# Step errors in five-frame phase measurement on an aluminium pad

## Signal model and conventions

A Mirau objective images an aluminium pad in quasi-monochromatic light of wavelength $\lambda$ at normal incidence. Let $h$ be the surface height, counted positive towards the objective, and let the phase be $2\pi/\lambda$ times the reference path minus the sample path. Raising the surface by $h$ shortens the sample path by $2h$, so

$$\phi=\frac{4\pi h}{\lambda}+\phi_0 ,$$

where $\phi_0$ contains the reflection phases and is taken as constant over the pad and during the record. The scanner moves the objective towards the pad by a distance $s$ between frames, which shifts the phase by $+4\pi s/\lambda$. The nominal step $s=\lambda/8$ gives $\pi/2$. If the true step is $s=(1+r)\lambda/8$, the phase step is

$$a=\frac{\pi}{2}+\varepsilon,\qquad \varepsilon=\frac{\pi r}{2}.$$

The five intensities, with background $A$ and modulation $B>0$ the same in every frame, are

$$I_j=A+B\cos[\phi+(j-3)a],\qquad j=1,\dots,5 .$$

The phase $\phi$ therefore belongs to the third frame. The Schwider–Hariharan algorithm returns the angle $\phi_5$ whose sine and cosine are proportional, with a common positive factor, to

$$N=2(I_2-I_4),\qquad D=2I_3-I_1-I_5 .$$

The error is $\delta=\phi_5-\phi$, and the height error is $\lambda\delta/(4\pi)$. Throughout, $|\varepsilon|<\pi/2$.

## The error of the returned phase

The background cancels in both combinations. Since $\sin a=\cos\varepsilon$,

$$N=4B\sin\phi\,\sin a=4B\cos\varepsilon\,\sin\phi,$$

$$D=2B\cos\phi\,(1-\cos 2a)=4B\cos^2\!\varepsilon\,\cos\phi .$$

Hence

$$\tan\phi_5=\frac{\tan\phi}{\cos\varepsilon}.$$

Because $\cos\varepsilon>0$, the signs of $N$ and $D$ put $\phi_5$ in the same quadrant as $\phi$. To isolate the error, divide $D+iN$ by the positive factor $4B\cos\varepsilon$ and write the result in exponentials:

$$\cos\varepsilon\cos\phi+i\sin\phi=\frac{1+\cos\varepsilon}{2}\,e^{i\phi}\left(1-q\,e^{-2i\phi}\right),\qquad q=\frac{1-\cos\varepsilon}{1+\cos\varepsilon}=\tan^2\frac{\varepsilon}{2}.$$

The error is the argument of the last bracket:

$$\tan\delta=\frac{q\sin2\phi}{1-q\cos2\phi}.$$

With $q=\varepsilon^2/4+O(\varepsilon^4)$ this becomes

$$\boxed{\;\delta=\frac{\varepsilon^2}{4}\sin2\phi+O(\varepsilon^4)\;}$$

As $\phi$ varies, the bracket runs over a circle of radius $q<1$ about the point 1. A tangent from the origin to this circle makes the angle $\arcsin q$ with the real axis, so the peak height error is

$$H=\frac{\lambda}{4\pi}\arcsin\!\left(\tan^2\frac{\varepsilon}{2}\right).$$

## The question

The reference case has $\lambda=$ 600 nm and steps that are too long by $r=$ 3 percent. Then $\varepsilon=$ 0.0471 rad, the peak phase error is 5.55 × 10⁻⁴ rad, and $H=$ 0.0265 nm.

One condition at a time is now changed. In which direction does the error move, and by how much?

1. The step error grows to 6 percent, or it keeps its size and changes sign.
2. A part of the pad with $\phi=\pi/4$ is compared with a part that lies higher by $\lambda/8$.
3. The wavelength is made longer, or shorter, by $w=$ 1 percent, while the scanner travel per frame stays as it was.
4. The pad, of thickness $t=$ 1000 nm, warms, or cools, by $\Delta T=$ 5 K from each frame to the next.
5. The fifth frame is dropped, and the phase is computed from $\tan\phi_4=(I_2-I_4)/(I_3-I_1)$.

## Prediction by reasoning

**Change 1: size and sign of the step error.** The leading error contains $\varepsilon^2$. Doubling $r$ doubles $\varepsilon$ and raises the error by a factor of four. Changing the sign of $r$ leaves the error as it was, in sign as well as in size, because $\cos\varepsilon$ is even.

**Change 2: a higher part of the pad.** A rise of $\lambda/8$ adds $\pi/2$ to $\phi$ and therefore $\pi$ to $2\phi$. The factor $\sin2\phi$ goes from $+1$ to $-1$. The lower level is read too high and the upper level too low, so the measured height difference is too small. The shortfall is the sum of two errors of equal size.

**Change 3: another wavelength.** The fixed travel is a smaller fraction of a longer wave. A step that was too long in phase comes closer to $\pi/2$, and the error falls. To first order the relative step error becomes $r-w$, so the error is multiplied by about $[(r-w)/r]^2=4/9$. A shorter wavelength gives $r+w$ and a factor of about $16/9$. The direction depends on the sign of $r$: with steps that are too short, a longer wavelength would increase the error.

**Change 4: a warming pad.** A surface that rises by the same amount $g$ between frames adds $4\pi g/\lambda$ to every phase step. The algorithm receives the same five intensities as from a scanner with step $s+g$. Warming moves the surface towards the approaching objective, lengthens a step that is already too long, and increases the error. Cooling reduces it. For small $g$ the relative step error changes by $8g/\lambda$, and the phase error changes by the fraction $16g/(\lambda r)$.

**Change 5: four frames.** In the five-frame denominator, $I_1$ and $I_5$ lie symmetrically about the third frame, and their shifts of first order in $\varepsilon$ cancel. Without $I_5$ the shift of $I_1$ remains. The error must now contain a term linear in $\varepsilon$, and it must depend on the sign of the step error.

## Calculation

**Change 1.** Inserting the larger step error in the formula for $H$ gives 0.106 nm, which is 4.00 times the reference value. For the opposite sign of $r$, $\tan^2(\varepsilon/2)$ has the same value, and $H$ stays at 0.0265 nm.

**Change 2.** At $\phi=\pi/4$ and at $\phi=3\pi/4$ the term $\cos2\phi$ vanishes, so $\tan\delta=+q$ and $\tan\delta=-q$. The measured height difference is

$$\Delta h=\frac{\lambda}{8}-\frac{\lambda}{2\pi}\arctan q .$$

The true difference is 75 nm, and the measured one is smaller by 0.0530 nm.

**Change 3.** For the longer wavelength the nominal step would be $(1+w)\lambda/8$, so the relative step error is

$$r'=\frac{1+r}{1+w}-1 .$$

This is 1.98 percent. The conversion from phase to height uses the new wavelength, and the peak error becomes 0.0117 nm, or 0.440 times the reference value. Replacing $w$ by $-w$ gives a step error of 4.04 percent and a peak error of 0.0476 nm, or 1.80 times the reference value. At $w=r$ the step error vanishes, and so does the phase error.

**Change 4.** The growth $g$ follows from the elastic state of the pad. Take the pad as wide compared with its thickness, linearly elastic, with cube axes along its normal and in its plane, uniform in temperature and free at the top. Let its base be held by a substrate that neither expands nor deforms. The in-plane strain is then zero, and the normal stress vanishes:

$$C_{11}(e_z-\alpha_L\Delta T)-2C_{12}\,\alpha_L\Delta T=0 .$$

Therefore

$$g=t\,e_z=t\,\alpha_L\Delta T\left(1+\frac{2C_{12}}{C_{11}}\right).$$

The compiled values for aluminium are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (Blaschke), and $\alpha_L=$ 23.1 ppm/K (Kaye and Laby Online). They are held constant during the record. The result is $g=$ 0.246 nm per frame. The effective step error on warming is

$$r''=r+\frac{8g}{\lambda},$$

which equals 3.33 percent. The peak error rises to 0.0326 nm, or 1.23 times the reference value; the linear estimate of the factor was 1.22. On cooling, $g$ changes sign, and the peak error falls to 0.0210 nm, or 0.793 times the reference value. These errors refer to the surface height at the instant of the third frame.

**Change 5.** The numerator is $I_2-I_4=2B\cos\varepsilon\sin\phi$, and the denominator is

$$I_3-I_1=B[\cos\phi+\cos(\phi-2\varepsilon)]=2B\cos\varepsilon\cos(\phi-\varepsilon).$$

Thus $\tan\phi_4=\sin\phi/\cos(\phi-\varepsilon)$. Expansion to first order gives

$$\phi_4-\phi=-\varepsilon\sin^2\phi+O(\varepsilon^2)=-\frac{\varepsilon}{2}+\frac{\varepsilon}{2}\cos2\phi+O(\varepsilon^2).$$

The full expression separates in the same way:

$$\cos(\phi-\varepsilon)+i\sin\phi=\cos\frac{\varepsilon}{2}\;e^{i(\phi-\varepsilon/2)}\left[1+i\tan\frac{\varepsilon}{2}\;e^{-i(2\phi-\varepsilon)}\right].$$

The first part of the error is the constant $-\varepsilon/2$, which cancels in height differences on the pad. The second part is a ripple. By the same tangent construction, its peak is $\arcsin(\tan(|\varepsilon|/2))$, where the five-frame result has the square of the tangent. In height the ripple reaches 1.13 nm, which is 42.4 times the five-frame value. Both parts are odd in $\varepsilon$ at first order, so their leading terms reverse when the steps are too short instead of too long.

On logarithmic axes the two peak height errors follow nearly straight lines, the five-frame line twice as steep as the four-frame one, so the gap between them narrows as the step error grows. Both are plotted against $r$ for steps that are too long, at fixed $\lambda=$ 600 nm and without the constant part of the four-frame error. The vertical line marks the reference case, $r=$ 3 percent.

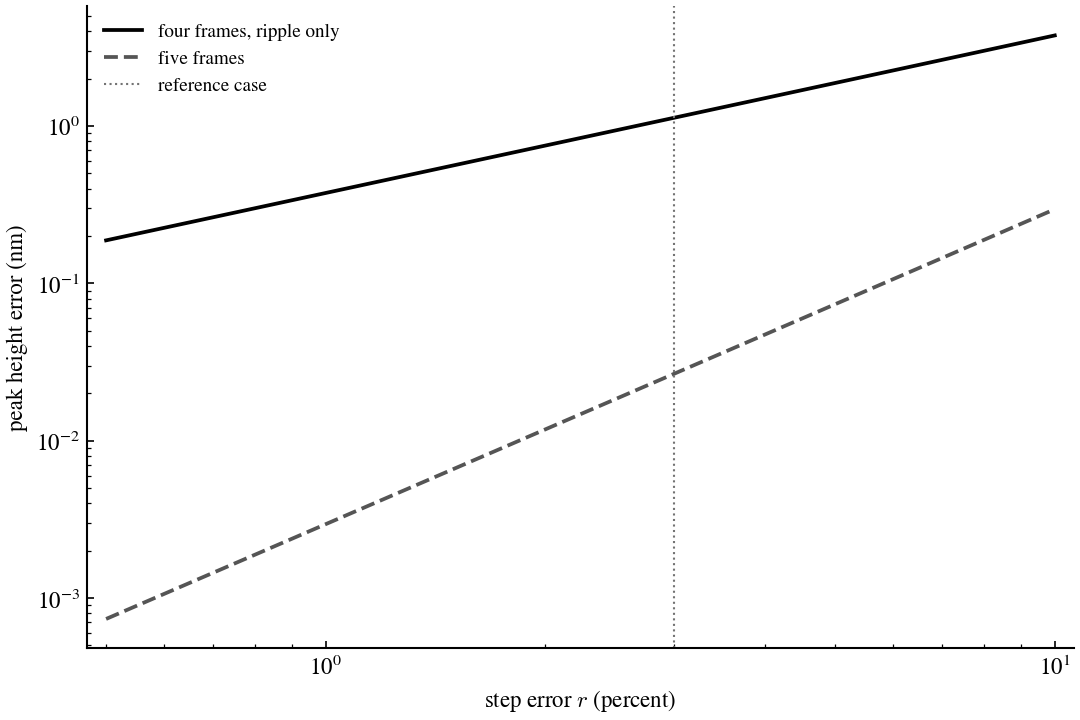

## Summary of the responses

The factors compare peak height errors with the reference case. For four frames, the constant part of the error is left out.

| Change | Reasoned factor | Calculated factor | Peak error (nm) |
|---|---|---|---|
| Step error doubled | 4 | 4.00 | 0.106 |
| Step error reversed | 1 | 1 | 0.0265 |
| Longer wavelength | 4/9 | 0.440 | 0.0117 |
| Shorter wavelength | 16/9 | 1.80 | 0.0476 |
| Pad warming | 1.22 | 1.23 | 0.0326 |
| Pad cooling | 0.781 | 0.793 | 0.0210 |
| Fifth frame dropped | $2/\varepsilon=$ 42.4 | 42.4 | 1.13 |

The peak phase errors behind the first six rows follow from one quantity, the deviation of the phase step from $\pi/2$, whether it comes from the scanner, the wavelength or the moving surface. The last row changes the power with which this deviation enters.